\paragraph{On the pattern that goes with a spin.}
A shell $l^N$ holds $N$ electrons in $n=2l+1$ orbitals $m=-l,\dots,l$ that share one radial function. We take $l\ge1$, measure angular momenta in units of $\hbar$ and use Condon--Shortley phases. Let $a^\dagger_{m\sigma}$ create an electron with spin projection $\sigma$ in orbital $m$. Every $n\times n$ matrix $A$ defines an operator
\begin{equation}
E(A)=\sum_{p,r,\sigma}A_{pr}\,a^\dagger_{p\sigma}a_{r\sigma},
\qquad [E(A),E(B)]=E([A,B]).
\label{eq:gen}
\end{equation}
The Hermitian matrices give the generators of $U(n)$. Because of the sum over $\sigma$, each $E(A)$ commutes with the total spin $\mathbf S$. By the skew duality of $U(n)$ and $U(2)$ on antisymmetric states, the $N$-electron space is a direct sum in which each $S$ occurs once, as the product of a spin multiplet and an irreducible representation of $U(n)$. The Young pattern of this representation has two columns, of lengths $u=N/2+S$ and $v=N/2-S$, with $0\le v\le u\le n$. Read by rows it is $[2^{N/2-S}\,1^{2S}]$.

\paragraph{On the dimension.}
The number of determinants with $M_S=S$, that is with $u$ spins up and $v$ spins down, is $D(S)=\binom nu\binom nv$. Every multiplet of spin $S$ or higher supplies one state with $M_S=S$, and every multiplet of higher spin also supplies one with $M_S=S+1$. The number of multiplets of spin $S$, which is the dimension of the pattern, is therefore
\begin{equation}
d_S=D(S)-D(S+1)=\binom nu\binom nv-\binom n{u+1}\binom n{v-1},
\label{eq:diff}
\end{equation}
where a binomial with its lower index out of range is zero. Both products are multiples of $\binom{n+1}{v}\binom{n+1}{u+1}/(n+1)^2$, with coefficients $(u+1)(n+1-v)$ and $(n-u)v$. The coefficients differ by $(n+1)(u-v+1)=(n+1)(2S+1)$, which gives the Weyl--Paldus formula
\begin{equation}
d_S=\frac{2S+1}{n+1}\binom{n+1}{N/2-S}\binom{n+1}{N/2+S+1}.
\label{eq:wp}
\end{equation}
The components of $\mathbf L$ are the generators $E(l_x)$, $E(l_y)$, $E(l_z)$, so the representation splits under rotations into the terms of spin $S$. Summing \eqref{eq:diff} by parts and using Vandermonde's identity gives the second of the two sum rules
\begin{equation}
d_S=\sum_{\text{terms of spin }S}(2L+1),\qquad
\sum_S(2S+1)\,d_S=\sum_{M_S}D(M_S)=\binom{4l+2}{N}.
\label{eq:sums}
\end{equation}
For $3d^5$ of Mn$^{2+}$, $n=N=5$. The patterns $[1^5]$, $[2\,1^3]$ and $[2^2\,1]$ of the sextet, the quartets and the doublets have dimensions 1, 24 and 75. With the weights 6, 4 and 2 they add up to 252 states.

\paragraph{On the assumption, and where it enters.}
Equation \eqref{eq:wp} counts eigenvectors of $\mathbf S^2$. For it to count stationary states of spin $S$ as well, it is sufficient to assume that the Hamiltonian commutes with $\mathbf S$. The assumption enters at the subtraction \eqref{eq:diff}: under it, $S_-$ maps each stationary state with $M_S=S+1$ to a stationary state of the same energy with $M_S=S$, and the states left over are stationary and have spin $S$.

The Coulomb repulsion within the shell meets the assumption, because it can be written in the generators \eqref{eq:gen}. Let $C^k_q$ be the matrix of $\sqrt{4\pi/(2k+1)}\,Y_{kq}$ between the orbitals, so that $C^{k\dagger}_q=(-1)^qC^k_{-q}$, and let $\|A\|^2=\operatorname{Tr}A^\dagger A$. The Wigner--Eckart theorem gives
\begin{equation}
\sum_qC^k_qC^{k\dagger}_q=\kappa_k\mathbf 1,\qquad
\|C^k_q\|^2=\frac{n\kappa_k}{2k+1},\qquad
\kappa_k=n\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}^2 .
\label{eq:kappa}
\end{equation}
In the multipole expansion a pair of electrons has the energy $\sum_kF^{(k)}\sum_qC^k_q(1)\,C^{k\dagger}_q(2)$, with even $k\le2l$ and positive Slater integrals $F^{(k)}$. The sum over pairs turns each product into $\frac12[E(C)E(C)^\dagger-E(CC^\dagger)]$. By \eqref{eq:kappa} the second piece, summed over $q$, is a constant of the configuration, as are the $k=0$ term and the central-field energy. With these constants dropped,
\begin{equation}
H_0=\frac12\sum_{k=2,4,\dots,2l}F^{(k)}\sum_qE(C^k_q)\,E(C^k_q)^\dagger .
\label{eq:h0}
\end{equation}
We now give up the assumption by adding the spin--orbit interaction,
\begin{equation}
H=H_0+V,\qquad
V=\zeta\sum_{\text{electrons}}\left(l_zs_z+\tfrac12l_+s_-+\tfrac12l_-s_+\right).
\label{eq:v}
\end{equation}
This Hamiltonian commutes with $\mathbf J=\mathbf L+\mathbf S$ but not with $\mathbf S$. We keep the restriction to the one configuration $l^N$ and treat $V$ as a perturbation.

\paragraph{On what becomes of the count.}
Let $Q_S$ project on the states of spin $S$. Suppose that no eigenvalue of $H_0$ with spin $S$ coincides with one of another spin, and that $V$ is small against the gaps between them. Let $\Pi_S$ project on the eigenstates of $H$ that acquire spin $S$ as $\zeta\to0$. The trace of $\Pi_S$ is an integer that depends continuously on $\zeta$, so it stays at $(2S+1)d_S$. What changes is the amount of spin $S$ that these states contain, which we measure by
\begin{equation}
\tilde d_S=\frac{\operatorname{Tr}(Q_S\Pi_S)}{2S+1}
=d_S-\frac{\operatorname{Tr}[(1-Q_S)\Pi_S]}{2S+1}.
\label{eq:def}
\end{equation}
Take eigenstates of $H_0$ with energies $\varepsilon$, labelled $i$ if their spin is $S$ and $j$ otherwise. First-order perturbation theory gives $\langle j|\Pi_S|i\rangle=\langle j|V|i\rangle/(\varepsilon_i-\varepsilon_j)$, while the elements of $\Pi_S$ between two states of type $j$ begin at second order. Since $\Pi_S^2=\Pi_S$, the diagonal element $\langle j|\Pi_S|j\rangle$ is the sum of the squared moduli in its row. Hence
\begin{equation}
\tilde d_S=d_S-\frac1{2S+1}\sum_{i,j}
\frac{|\langle j|V|i\rangle|^2}{(\varepsilon_i-\varepsilon_j)^2}+O(\zeta^3).
\label{eq:count}
\end{equation}
The first correction is quadratic in $\zeta$ and cannot raise the count.

\paragraph{On the highest spin of a half-filled shell.}
For $N=n$ and $S=n/2$, equation \eqref{eq:wp} gives $d_S=1$, so there is a single term, with $L=0$ and $J=n/2$. Its component $|0\rangle$ with all spins up obeys $E(A)|0\rangle=(\operatorname{Tr}A)|0\rangle$. The $C^k_q$ with $k>0$ are traceless, and thus $H_0|0\rangle=0$. Each summand of \eqref{eq:h0} is positive semidefinite, so this is the lowest energy.

No other term shares it. A state of zero energy is annihilated by every $E(C^k_q)$ with $k=2,4,\dots,2l$. In a basis of real orbitals these $C^k_q$ span the symmetric traceless matrices, whose commutators span the antisymmetric ones. The state is therefore invariant under $SU(n)$ and belongs to a pattern of dimension one, which for $n$ boxes is $[1^n]$. The condition on the eigenvalues that led to \eqref{eq:count} is thus met for $S=n/2$.

\paragraph{On the states with one spin reversed.}
The states with $M_S=n/2-1$ are labelled by $n\times n$ matrices $X$:
\begin{equation}
|X\rangle=\sum_{p,r}X_{pr}\,a^\dagger_{p\downarrow}a_{r\uparrow}|0\rangle,
\qquad \langle X|X\rangle=\|X\|^2 .
\label{eq:flip}
\end{equation}
The anticommutation rules give, for traceless $A$,
\begin{equation}
S_+|X\rangle=(\operatorname{Tr}X)\,|0\rangle,\qquad
E(A)|X\rangle=\big|[A,X]\big\rangle .
\label{eq:act}
\end{equation}
The traceless $X$ are annihilated by $S_+$ and so have spin $n/2-1$. There are $n^2-1$ independent ones, in agreement with \eqref{eq:wp} for the pattern $[2\,1^{n-2}]$. By \eqref{eq:act}, $\mathbf L$ acts on $X$ by commutation, so the orbital angular momentum of $|X\rangle$ is the tensor rank of $X$. The traceless matrices contain each rank $L=1,\dots,2l$ once. For $d^5$ these are the terms $^4P$, $^4D$, $^4F$ and $^4G$, and $3+5+7+9$ reproduces the dimension 24 as \eqref{eq:sums} requires.

\paragraph{On the one term that is mixed in.}
Apply \eqref{eq:v} to $|0\rangle$. The part $l_zs_z$ gives $\frac12\sum_mm=0$, and $s_+$ annihilates every electron. The remaining part produces the state \eqref{eq:flip} with $X=l_+$:
\begin{equation}
V|0\rangle=\frac\zeta2\,|l_+\rangle=\zeta\sqrt\Gamma\,|P\rangle,\qquad
\Gamma=\frac14\sum_{m=-l}^{l}\big[l(l+1)-m(m+1)\big]=\frac{n\,l(l+1)}6 ,
\label{eq:vp}
\end{equation}
where $|P\rangle$ is normalised. The matrix $l_+$ is traceless and of rank one, so $|P\rangle$ has $L=M_L=1$ and $S=M_S=n/2-1$, and hence $J=M_J=n/2$. This $L$ occurs once for this spin, and $H_0$ commutes with $\mathbf L$ and $\mathbf S$, so $|P\rangle$ is an eigenstate of $H_0$. For $i=0$ the sum over $j$ in \eqref{eq:count} therefore has a single member. In $d^5$ it is $^4P_{5/2}$, and $\Gamma=5$.

\paragraph{On the energy denominator.}
Equations \eqref{eq:h0} and \eqref{eq:act} express the energy of a one-flip state through commutators:
\begin{equation}
\frac{\langle X|H_0|X\rangle}{\langle X|X\rangle}
=\frac1{2\|X\|^2}\sum_{k>0}F^{(k)}\sum_q\big\|[C^{k\dagger}_q,X]\big\|^2 .
\label{eq:energy}
\end{equation}
For $X=l_+$ the commutators are those that define a spherical tensor, $[l_+,C^k_q]=\sqrt{k(k+1)-q(q+1)}\,C^k_{q+1}$. The squares of these coefficients sum over $q$ to $\frac23k(k+1)(2k+1)$, so by \eqref{eq:kappa} the inner sum in \eqref{eq:energy} is $\frac23k(k+1)n\kappa_k$. Division by $2\|l_+\|^2=\frac43n\,l(l+1)$ gives the energy of $|P\rangle$ above the ground term,
\begin{equation}
\Delta=\sum_{k>0}\frac{k(k+1)}{2l(l+1)}\,\kappa_kF^{(k)} .
\label{eq:delta}
\end{equation}
For $l=2$ the $3j$ symbols give $\kappa_2=\kappa_4=2/7$, and
\begin{equation}
\Delta=\tfrac17F^{(2)}+\tfrac{10}{21}F^{(4)} .
\label{eq:deltad}
\end{equation}

\paragraph{On the first correction.}
To first order the ground state is $|0\rangle-(\zeta\sqrt\Gamma/\Delta)|P\rangle$. By rotational invariance each of the $n+1$ components of the ground level contributes equally to \eqref{eq:count}, which cancels the factor $1/(2S+1)$. The dimension $d_{n/2}=1$ is replaced by
\begin{equation}
\tilde d_{n/2}=1-w+O(\zeta^4),\qquad
w=\frac{n\,l(l+1)}6\,\frac{\zeta^2}{\Delta^2},
\label{eq:w}
\end{equation}
where $w$ is the weight of spin $n/2-1$ in the ground level.

The absence of a cubic term needs one more step. That term comes from the overlap of the first-order and second-order corrections to the state, and since $\langle0|V|0\rangle=0$ it is proportional to $\langle P|V|P\rangle$. The spin-flip parts of $V$ change $M_S$ and drop out of this expectation value. The determinant with a hole in $m\!\uparrow$ and an electron in $(m+1)\!\downarrow$ has $\sum l_zs_z=-(2m+1)/2$, and its weight in $|P\rangle$ is proportional to $l(l+1)-m(m+1)$, for $m=-l,\dots,l-1$. The substitution $m\to-m-1$ preserves the weight and reverses the sign of $2m+1$, so $\langle P|V|P\rangle=0$.

\paragraph{On the quantities that carry the correction.}
The second-order shift of the ground level is $-\Gamma\zeta^2/\Delta$. The eigenvalue of $\mathbf S^2$ is lower by $n$ in $|P\rangle$ than in $|0\rangle$. For the magnetic moment we take the electron spin $g$ factor as 2 and define $g$ by the shift $g\mu_BBM_J$ linear in a field $B$. The operator $L_z+2S_z$ has the eigenvalue $n$ on $|0\rangle$ and $n-1$ on $|P\rangle$, so its mean value is $n-w$, at $M_J=n/2$. To second order in $\zeta$,
\begin{equation}
\delta\varepsilon=-w\Delta,\qquad
\langle\mathbf S^2\rangle=\frac n2\left(\frac n2+1\right)-nw,\qquad
g=2-\frac{2w}n .
\label{eq:obs}
\end{equation}
The level keeps its degeneracy $n+1$ in zero field, because $H$ commutes with $\mathbf J$.

\paragraph{On the size in $3d^5$.}
We model Mn$^{2+}$ with the assumed round parameters $F^{(2)}$ = 8 eV, $F^{(4)}$ = 5 eV and $\zeta$ = 40 meV; the following numbers belong to this model. Equation \eqref{eq:deltad} puts $^4P$ at 3.52 eV above $^6S$. The coupling element $\sqrt5\,\zeta$ is 89.4 meV, so the admixed amplitude has the magnitude 0.0254. The quartet weight $w=5\zeta^2/\Delta^2$ is 0.0644 per cent, and the sextet dimension 1 becomes 0.99936, a change of less than one part in a thousand.

The six states of the ground level together hold a sextet weight of 5.9961. The trace of $Q_{5/2}$ over the whole configuration is still 6, so the missing 0.0039 lies in excited levels. These have $J=5/2$, because every sextet state has that $J$. By \eqref{eq:obs} the ground level is lowered by 2.27 meV, $\langle\mathbf S^2\rangle$ falls from $35/4$ to 8.7468, and $g$ falls from 2 to 1.99974.

\paragraph{On which gap sets the size.}
The denominator in \eqref{eq:w} is the energy of $^4P$ even when another quartet lies lower. The term $^4G$ contains the state whose matrix $X$ has the single entry $X_{2,-2}=1$. For this matrix \eqref{eq:kappa} reduces \eqref{eq:energy} to $\sum_{k>0}F^{(k)}(\kappa_k-c_k^2)$, where $c_k$ is the diagonal element of $C^k_0$ at $m=\pm2$. With $c_2=-2/7$ and $c_4=1/21$,
\begin{equation}
\Delta_G=\tfrac{10}{49}F^{(2)}+\tfrac{125}{441}F^{(4)} .
\label{eq:dg}
\end{equation}
In the model this is 3.05 eV, below $^4P$, yet by \eqref{eq:vp} the operator $V$ has no element between $^4G$ and the sextet. Putting $\Delta_G$ in place of $\Delta$ would overstate $w$ by a factor of 1.33. Of the 96 quartet states counted by \eqref{eq:wp}, the six of $^4P_{5/2}$ carry the whole first correction to the sextet.

The sextet dimension leaves the integer 1 with zero slope, as the plot of the second-order result \eqref{eq:w} against $\zeta$ shows for fixed $F^{(2)}$ = 8 eV and $F^{(4)}$ = 5 eV. At the marked value $\zeta$ = 40 meV it has fallen only to 0.99936. The lower curve, drawn with the gap to $^4G$ in place of the gap to $^4P$, overstates the loss by the same factor of 1.33 at every $\zeta$.

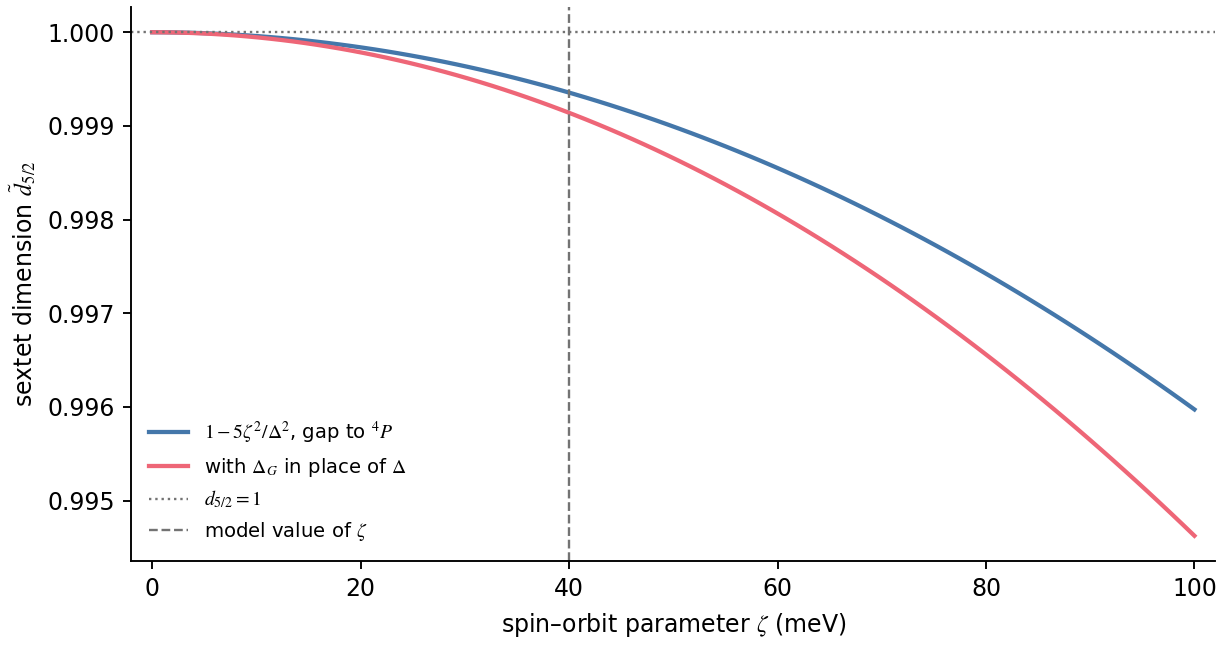

